# One plunger voltage for a whole dot array

Dear Clara,

A plunger line shared by $N$ dots loads one electron into every dot only if its voltage lies in all $N$ single-electron windows at once. The six problems below turn this condition into a yield and apply it to your silicon MOS dots.

The premises are these. Each dot is in equilibrium with an electron reservoir at zero temperature, and the charge on one dot does not shift the levels of another. All dots share the same addition energy $E_{\rm add}>0$ and the same lever arm $\alpha>0$. The lever arm is defined with the whole shared line moving: raising the line by $\delta V$ lowers the energy of each electron on a dot by $e\alpha\,\delta V$, where $e>0$ is the elementary charge. The dots differ in one quantity, the energy $\varepsilon_i$ needed to bring the first electron from the reservoir to dot $i$ at $V=0$.

## Problem 1: the window of one dot

With $n$ electrons on dot $i$, the energy relative to the empty dot, with the electrons taken from the reservoir, is

$$\Omega_i(n,V)=n\varepsilon_i-ne\alpha V+\tfrac12 n(n-1)E_{\rm add}.$$

For which voltages does the dot hold exactly one electron?

**Solution.** Adding one electron to $n$ electrons costs

$$\Omega_i(n+1,V)-\Omega_i(n,V)=\varepsilon_i-e\alpha V+nE_{\rm add}.$$

This cost grows with $n$. The minimum of $\Omega_i$ therefore lies at $n=1$ when the first electron has a negative cost and the second a positive one. The first cost changes sign at the transition voltage

$$V_i=\frac{\varepsilon_i}{e\alpha},$$

and the second at $V_i+W$, so the dot holds one electron for

$$V_i<V<V_i+W,\qquad W=\frac{E_{\rm add}}{e\alpha}.$$

Here $V_i$ is the lower edge of the window. Its centre is at $V_i+W/2$.

## Problem 2: the chance that one dot is loaded correctly

Let $V_i$ be Gaussian with mean $m$ and standard deviation $\sigma$. The line is set to a voltage $V$ chosen before the individual $V_i$ are known. What is the probability $p$ of single occupation?

**Solution.** The condition of Problem 1, read as a condition on $V_i$, is $V-W<V_i<V$. Introduce the scaled quantities

$$x=\frac{V_i-m}{\sigma},\qquad y=\frac{V-m}{\sigma},\qquad w=\frac{W}{\sigma}.$$

Then $x$ has the density $\varphi(x)=e^{-x^2/2}/\sqrt{2\pi}$, and the condition becomes $y-w<x<y$. Hence

$$p(y)=\int_{y-w}^{y}\varphi(x)\,dx=\frac12\left[\operatorname{erf}\frac{y}{\sqrt2}-\operatorname{erf}\frac{y-w}{\sqrt2}\right].$$

## Problem 3: the best voltage

Which $V$ maximises $p$, and how are the failures divided between empty and overfilled dots at that voltage?

**Solution.** Differentiation gives

$$p'(y)=\varphi(y)-\varphi(y-w).$$

Since $\varphi$ falls with the distance from zero, $p'$ is positive when $|y|<|y-w|$, which means $y<w/2$, and negative when $y>w/2$. The single maximum is at $y=w/2$, or

$$V^*=m+\frac W2 .$$

This is the ensemble mean of the window centres. Because erf is odd, the two terms of $p$ add up to

$$p^*=\operatorname{erf}\frac{w}{2\sqrt2}=\operatorname{erf}\frac{W}{2\sqrt2\,\sigma}.$$

Setting the line to $m$, the mean of the first-electron transitions, gives the smaller value $p(0)=\tfrac12\operatorname{erf}(W/\sqrt2\sigma)$.

A dot is empty when $x>y$ and holds two or more electrons when $x<y-w$. At $y=w/2$ these are the two equal tails of the Gaussian, each with probability $(1-p^*)/2$. Raising $V$ shrinks the first tail and enlarges the second. An expected surplus of empty dots thus means that $V<V^*$, and an expected surplus of overfilled dots means that $V>V^*$.

## Problem 4: the array

The $V_i$ of $N$ dots are independent and follow the same Gaussian. What is the highest probability that one preset voltage loads every dot correctly?

**Solution.** At fixed $V$ the $N$ events of correct loading are independent, because each depends on its own $V_i$ alone. Their joint probability is $p(y)^N$. For $p>0$ this power increases with $p$, so the array has the same best voltage as the single dot:

$$\boxed{\,Y_N=\left[\operatorname{erf}\frac{W}{2\sqrt2\,\sigma}\right]^N\quad\text{at}\quad V^*=m+\frac W2\,}$$

Each further dot multiplies the yield by $p^*$.

The lever arm drops out in one important case. By Problem 1, $\sigma=\sigma_\varepsilon/(e\alpha)$, where $\sigma_\varepsilon$ is the standard deviation of the energies $\varepsilon_i$. Therefore

$$\frac W\sigma=\frac{E_{\rm add}}{\sigma_\varepsilon}.$$

At fixed $E_{\rm add}$ and $\sigma_\varepsilon$, a weaker lever arm widens the window and the spread by the same factor and leaves the yield unchanged.

## Problem 5: retuning the line for each array

Suppose that you measure all $V_i$ of an array first and then choose its common voltage. With what probability $T_N$ does a suitable voltage exist?

**Solution.** The voltage must exceed the largest $V_i$ and stay below the smallest $V_i$ plus $W$. Such a voltage exists when

$$\max_i V_i-\min_i V_i<W.$$

Let the lowest transition lie at the scaled position $x$. Any of the $N$ dots can be the lowest, and the other $N-1$ must lie between $x$ and $x+w$. With $\Phi(x)=\tfrac12[1+\operatorname{erf}(x/\sqrt2)]$,

$$T_N=N\int_{-\infty}^{\infty}\varphi(x)\,\bigl[\Phi(x+w)-\Phi(x)\bigr]^{N-1}dx .$$

For two dots there is a closed form. The difference of their scaled transitions is Gaussian with variance 2 and must lie between $-w$ and $w$, so $T_2=\operatorname{erf}(w/2)$.

Whenever the preset voltage $V^*$ works, a suitable voltage exists. Hence $T_N\ge Y_N$. The boxed formula is the optimum for a voltage fixed in advance, and $T_N$ is the yield with one adjustment per array.

## Problem 6: your 300 mm silicon MOS dots

The given spread of the transition voltages is $\sigma=$ 60 mV. For the model take an assumed addition energy of 10 meV and an assumed lever arm of 0.1. Find the best setting, the yields for 2, 4 and 8 dots, and what a yield of 90 % with 8 dots would require.

**Solution.** The window is $W=$ 100 mV wide, so $W/\sigma=$ 1.67. The line belongs 50 mV above the mean first-electron transition. There a single dot is loaded correctly with probability 59.5 %. It is empty with probability 20.2 % and overfilled with the same probability. With the line at the mean transition itself, the chance of correct loading would be 45.2 %.

For the arrays the model gives:

| Dots $N$ | Preset voltage, $Y_N$ (%) | Retuned per array, $T_N$ (%) |
|---|---|---|
| 2 | 35.4 | 76.1 |
| 4 | 12.6 | 36.0 |
| 8 | 1.58 | 6.18 |

For the target, write $t=W/(2\sqrt2\,\sigma)$ and solve

$$[\operatorname{erf}t\,]^8=Y_{\rm target}.$$

Since erf increases, the positive root is unique: $t=$ 1.75. The window must then be $2\sqrt2\,t=$ 4.96 standard deviations wide. At the assumed lever arm there are two direct ways to reach this ratio:

- Keep the addition energy and reduce the spread $\sigma$ to 20.1 mV.
- Keep the spread and raise the addition energy to 29.8 meV.

In energy terms, your voltage spread corresponds to $\sigma_\varepsilon=e\alpha\sigma=$ 6 meV in this model, and the first route lowers it to 2.01 meV. By Problem 4, a change of lever arm at fixed $E_{\rm add}$ and $\sigma_\varepsilon$ brings the array no closer to the target. The quantity to improve is $E_{\rm add}/\sigma_\varepsilon$.

How large must this ratio be for arrays of different size? The curves show the yield $Y_N$ for 2, 4 and 8 dots, with the line always set to the best preset voltage $V^*$. Your dots lie at a ratio of 1.67 in this model, while the curve for 8 dots reaches the target of 90 % only at 4.96; the smaller arrays reach it at smaller ratios.

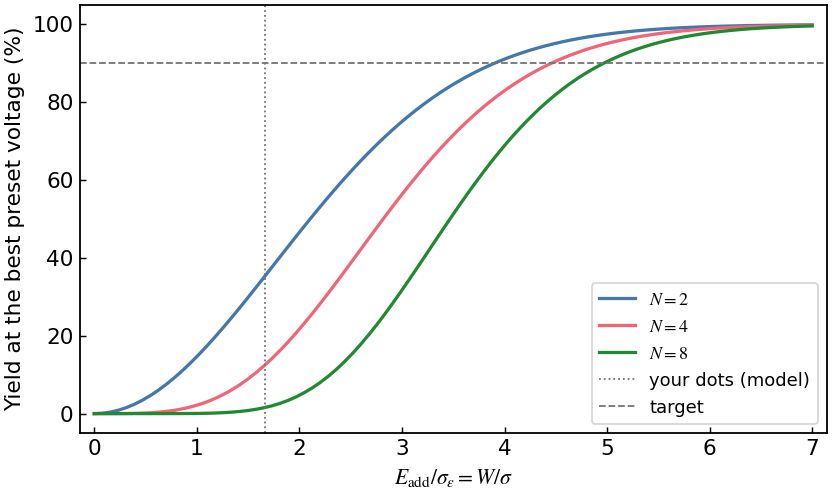

Yours,
Jonas